Dear colleague,

If the rate constants of the surface sites on an amorphous alumina film follow a gamma distribution, the saturation curve falls at large exposure as a power of the exposure, and an exponential fitted to the first pulse then promises saturation too early. The problem below puts numbers to this for a model surface. Its kinetic parameters are assumed, so the results belong to the model and not to a particular film.

\subsection*{The problem}

A flat, hydroxylated surface of amorphous alumina is exposed to trimethylaluminum vapour, $\mathrm{Al(CH_3)_3}$, with molecular mass $m=$ 72.09 amu. Gas and surface are at $T=$ 500 K. During a pulse the partial pressure at the surface is $p=$ 2 Pa for $t_1=$ 0.5 s. Between pulses a purge brings the precursor pressure to zero. No second reactant is admitted, so the pulses add up within a single half-cycle.

The model rests on these premises.
\begin{enumerate}
\item The vapour is an ideal gas of single molecules in thermal equilibrium, with the same pressure over the whole surface.
\item Each site is a hydroxyl group that reacts once, irreversibly, with one molecule. It is neither blocked nor activated by what happens at other sites.
\item A site has a capture area $a$, defined so that $aJ$ is its reaction rate when $J$ molecules arrive per unit area and time. The local coordination sets $a$, and $a$ keeps its value until the site reacts.
\item Over the surface, $a$ follows a gamma distribution with an assumed mean $\bar a=$ 0.00025 nm$^2$ and an assumed shape $q=$ 1.5. The assumed site density is $N=$ 5 nm$^{-2}$.
\end{enumerate}

Please find:
\begin{enumerate}
\item[(a)] the mean rate constant per unit exposure, and its relative spread;
\item[(b)] the unreacted fraction after one pulse, compared with a uniform surface on which every site has the mean rate constant;
\item[(c)] the share of the surviving sites that reacts in a second, identical pulse;
\item[(d)] the exposure and the number of pulses that bring the unreacted fraction down to $u=$ 0.01;
\item[(e)] the unreacted fraction that is really left if you fit an exponential to the first pulse and stop where it predicts $u$;
\item[(f)] the unreacted fraction at a place on the wafer that receives a fraction $\delta=$ 0.2 less exposure than the centre, when the centre has just reached $u$.
\end{enumerate}

\subsection*{(a) From capture area to rate constant}

For an ideal gas in equilibrium, the Hertz--Knudsen relation gives the arrival rate per unit area,
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_{\mathrm B}T}} .
\end{equation}
A site with capture area $a$ therefore reacts at the rate $aJ=kp$, where
\begin{equation}
k=\frac{a}{\sqrt{2\pi m k_{\mathrm B}T}} .
\end{equation}
This $k$ is a rate constant per unit pressure, in Pa$^{-1}$\,s$^{-1}$. With the data above, $J/p$ is 13.9 molecules per nm$^2$, per Pa and per ms. Multiplying by $\bar a$ and converting ms to s gives
\begin{equation}
\bar k=\frac{\bar a}{\sqrt{2\pi m k_{\mathrm B}T}}
= 3.47\ \mathrm{Pa^{-1}\,s^{-1}} .
\end{equation}

Since $k$ is proportional to $a$, it has a gamma distribution with the same shape $q$. I write its density with the mean shown explicitly:
\begin{equation}
f(k)=\frac{1}{\Gamma(q)}\left(\frac{q}{\bar k}\right)^{q}k^{\,q-1}e^{-qk/\bar k},
\qquad k>0 .
\end{equation}
The variance of this distribution is $\bar k^2/q$, so the standard deviation divided by the mean is $1/\sqrt q=$ 0.816. A small $q$ means widely differing sites. As $q\to\infty$ at fixed $\bar k$, the spread goes to zero and the surface becomes uniform.

\subsection*{(b) The saturation curve}

Take one site first. Let $P(t)$ be the probability that it is still unreacted at time $t$. Then
\begin{equation}
\frac{dP}{dt}=-k\,p(t)\,P,\qquad P(0)=1 .
\end{equation}
The solution depends on the pressure history through one quantity, the exposure
\begin{equation}
X=\int_0^t p(t')\,dt',\qquad P=e^{-kX} .
\end{equation}
The exposure has the unit Pa\,s, so $kX$ is a pure number. One pulse supplies
\begin{equation}
X_1=p\,t_1=(2\ \mathrm{Pa})(0.5\ \mathrm{s})=1\ \mathrm{Pa\,s} .
\end{equation}

For a large number of independent sites, the unreacted fraction $U$ is the average of $P$ over the distribution of $k$:
\begin{equation}
U(X)=\int_0^\infty f(k)\,e^{-kX}\,dk
=\frac{1}{\Gamma(q)}\left(\frac{q}{\bar k}\right)^{q}
\int_0^\infty k^{\,q-1}e^{-(q/\bar k+X)k}\,dk .
\end{equation}
Substitute $y=(q/\bar k+X)k$. The integral becomes $\Gamma(q)\,(q/\bar k+X)^{-q}$, the gamma functions cancel, and
\begin{equation}
U(X)=\left(\frac{q/\bar k}{q/\bar k+X}\right)^{q}
=\left(1+\frac{\bar k X}{q}\right)^{-q} .
\end{equation}
This is the formula that the remaining parts use.

Two limits check it. At small exposure, $U=1-\bar kX+\dots$, so the initial uptake measures the mean rate constant whatever the spread. As $q\to\infty$, $U\to e^{-\bar kX}$, the result for a uniform surface. At large exposure the curve takes another form, since
\begin{equation}
U(X)\left(\frac{\bar kX}{q}\right)^{q}=\left(1+\frac{q}{\bar kX}\right)^{-q}\to 1
\qquad (X\to\infty).
\end{equation}
The tail is thus a power law with exponent $-q$, and a plot of $\ln U$ against $\ln X$ approaches a straight line of slope $-q$.

For one pulse,
\begin{equation}
\bar kX_1=(3.47\ \mathrm{Pa^{-1}\,s^{-1}})(1\ \mathrm{Pa\,s})=3.47 .
\end{equation}
The formula then gives $U(X_1)=$ 0.166, which leaves $N\,U(X_1)=$ 0.829 unreacted sites per nm$^2$. The uniform surface with the same mean would have $e^{-\bar kX_1}=$ 0.0311 of its sites left, or 0.156 per nm$^2$. The sign of this difference does not depend on the gamma form. The function $e^{-kX}$ is convex in $k$, so by Jensen's inequality its average is at least $e^{-\bar kX}$ for any distribution with mean $\bar k$.

\subsection*{(c) What the first pulse leaves behind}

The first pulse selects. A site of rate constant $k$ survives with probability $e^{-kX}$, so the density of rate constants among the survivors is
\begin{equation}
f(k\,|\,X)=\frac{f(k)\,e^{-kX}}{U(X)}\ \propto\ k^{\,q-1}e^{-(q/\bar k+X)k} .
\end{equation}
This is again a gamma distribution with shape $q$. Its mean is
\begin{equation}
\bar k_X=\frac{q}{q/\bar k+X}=\frac{\bar k}{1+\bar kX/q} .
\end{equation}
The survivors have the same relative spread as the original sites, but they are slower on average. After one pulse their mean rate constant is 1.05 Pa$^{-1}$\,s$^{-1}$, compared with 3.47 Pa$^{-1}$\,s$^{-1}$ at the start.

Since $-dU/dX=\bar k_XU$ and $1+\bar kX/q=U^{-1/q}$, the whole surface obeys
\begin{equation}
\frac{dU}{dX}=-\bar k\,U^{\,1+1/q} .
\end{equation}
For the assumed $q$ the apparent reaction order in unreacted sites is $1+1/q=$ 1.67, although each single site reacts by first-order kinetics. In this model an order above one comes from the spread, and no interaction between sites is needed.

The purge adds no exposure and changes no site, so after two pulses the exposure is $2X_1$ and the unreacted fraction is $U(2X_1)=$ 0.0749. Of the sites that survived the first pulse, the second removes the share
\begin{equation}
1-\frac{U(2X_1)}{U(X_1)}=0.548 .
\end{equation}
The first pulse removed the share $1-U(X_1)=$ 0.834 of the sites it met. On a uniform surface these two shares would be equal. You can therefore test for a spread with two identical pulses, without fitting a curve, provided that the premises on irreversibility and independence hold.

\subsection*{(d) Exposure for the target}

Set $U(X_u)=u$ and solve for the exposure:
\begin{equation}
X_u=\frac{q}{\bar k}\left(u^{-1/q}-1\right) .
\end{equation}
With the numbers of the problem, $X_u=$ 8.88 Pa\,s. At the pulse pressure this takes $X_u/p=$ 4.44 s of open valve. Divided by the exposure of one pulse, it is $X_u/X_1=$ 8.88, so 9 whole pulses are needed. They leave an unreacted fraction of 0.00981.

The uniform surface would need
\begin{equation}
X_u^{\mathrm{uni}}=\frac{\ln(1/u)}{\bar k}=1.33\ \mathrm{Pa\,s} .
\end{equation}
The spread raises the required exposure by the factor
\begin{equation}
\frac{X_u}{X_u^{\mathrm{uni}}}=\frac{q\,(u^{-1/q}-1)}{\ln(1/u)}=6.69 .
\end{equation}
The mean rate constant has cancelled. The assumed capture area, the temperature and the molecular mass thus set the scale of the exposure, while $q$ and $u$ alone set the penalty for heterogeneity. If the assumed shape were doubled at the same mean, the required exposure would fall to 3.15 Pa\,s.

The slow sites explain the penalty. The share of sites with $k<\bar k/10$ is
\begin{equation}
\int_0^{\bar k/10}f(k)\,dk=\frac{1}{\Gamma(q)}\int_0^{q/10}y^{\,q-1}e^{-y}\,dy=0.0400 .
\end{equation}
At the exposure $X_u^{\mathrm{uni}}$ each of them survives with a probability of at least $e^{-\ln(1/u)/10}=u^{1/10}=$ 0.631. These sites alone therefore keep an unreacted fraction of at least 0.0252, which already exceeds the target. The full formula gives $U(X_u^{\mathrm{uni}})=$ 0.122.

\subsection*{(e) The exponential fitted to one pulse}

Suppose that you know the unreacted fraction after the first pulse and assume identical sites. You would then infer the rate constant
\begin{equation}
k_{\mathrm{fit}}=\frac{-\ln U(X_1)}{X_1}=1.80\ \mathrm{Pa^{-1}\,s^{-1}} ,
\end{equation}
and you would stop at
\begin{equation}
X_{\mathrm{fit}}=\frac{\ln(1/u)}{k_{\mathrm{fit}}}=2.56\ \mathrm{Pa\,s} .
\end{equation}
The fraction really left at this exposure is $U(X_{\mathrm{fit}})=$ 0.0548, which is 5.48 times the target.

Beyond the first pulse, which ends at $X_1=$ 1 Pa\,s, the fitted exponential drops to the target at $X_{\mathrm{fit}}$, while the curve for the distributed sites flattens and stays above it. The plot shows the unreacted fraction on a logarithmic scale against the exposure, with $q=$ 1.5 and $\bar k=$ 3.47 Pa$^{-1}$\,s$^{-1}$ held fixed.

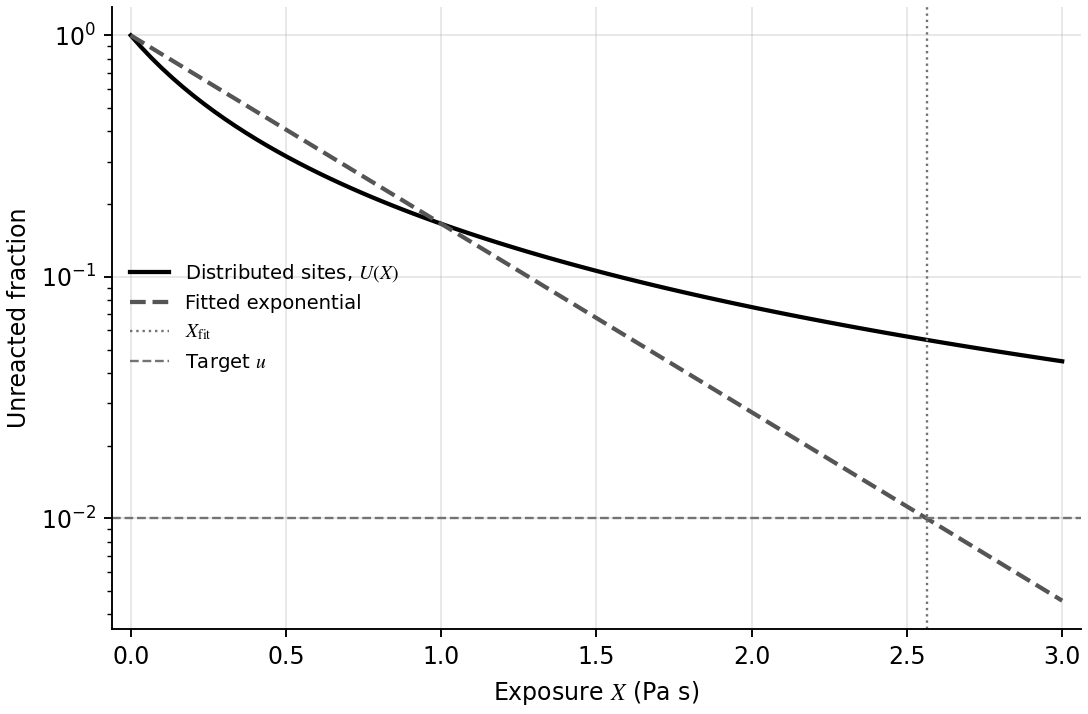

The next table continues both curves. They agree after one pulse by construction.

\begin{center}
\begin{tabular}{ccc}
\hline
Pulses $n$ & Distributed sites, $U(nX_1)$ & Fitted exponential, $U(X_1)^n$\\
\hline
1 & 0.166 & 0.166\\
2 & 0.0749 & 0.0275\\
4 & 0.0305 & 7.56 × 10⁻⁴\\
8 & 0.0116 & 5.72 × 10⁻⁷\\
\hline
\end{tabular}
\end{center}

The direction of the error follows from Jensen's inequality once more. Put $Y=e^{-kX_1}$ for a site drawn at random. For $n\ge1$ the function $Y^n$ is convex, so
\begin{equation}
U(nX_1)=\langle Y^n\rangle\ \ge\ \langle Y\rangle^n=U(X_1)^n .
\end{equation}
Under the premises of independent, irreversible sites, an exponential fitted to one exposure never overestimates what is left at a larger one. This holds for any distribution of rate constants.

\subsection*{(f) Uneven exposure across the wafer}

Let the centre have exposure $X_u$ and the other place $(1-\delta)X_u$. From part (d), $\bar kX_u/q=u^{-1/q}-1$, so the other place keeps
\begin{equation}
U\big((1-\delta)X_u\big)=\left[1+(1-\delta)\left(u^{-1/q}-1\right)\right]^{-q}=0.0137 .
\end{equation}
On a uniform surface whose centre has been brought to the same $u$, the corresponding value is $u^{\,1-\delta}=$ 0.0251. For the same target at the centre, the surface with distributed sites comes out more even.

The logarithmic slope of the saturation curve shows why:
\begin{equation}
-\frac{d\ln U}{d\ln X}=\frac{\bar kX}{1+\bar kX/q}=q\left(1-U^{1/q}\right) .
\end{equation}
At $U=u$ it equals 1.43. For the uniform surface the slope is $\bar kX=\ln(1/U)$, which equals 4.61 at the same point. The inequality $1-e^{-y}<y$ for $y>0$, with $y=\ln(1/U)/q$, shows that the first slope is the smaller one at every $U$ between 0 and 1. At equal unreacted fraction, a small relative change of exposure therefore changes $\ln U$ less on the heterogeneous surface. The price is the larger exposure found in part (d).

For your pulse recipe, the model thus asks for 9 pulses at the centre. The place with less exposure reaches the same target when the centre has received $X_u/(1-\delta)=$ 11.1 Pa\,s, which takes 12 pulses.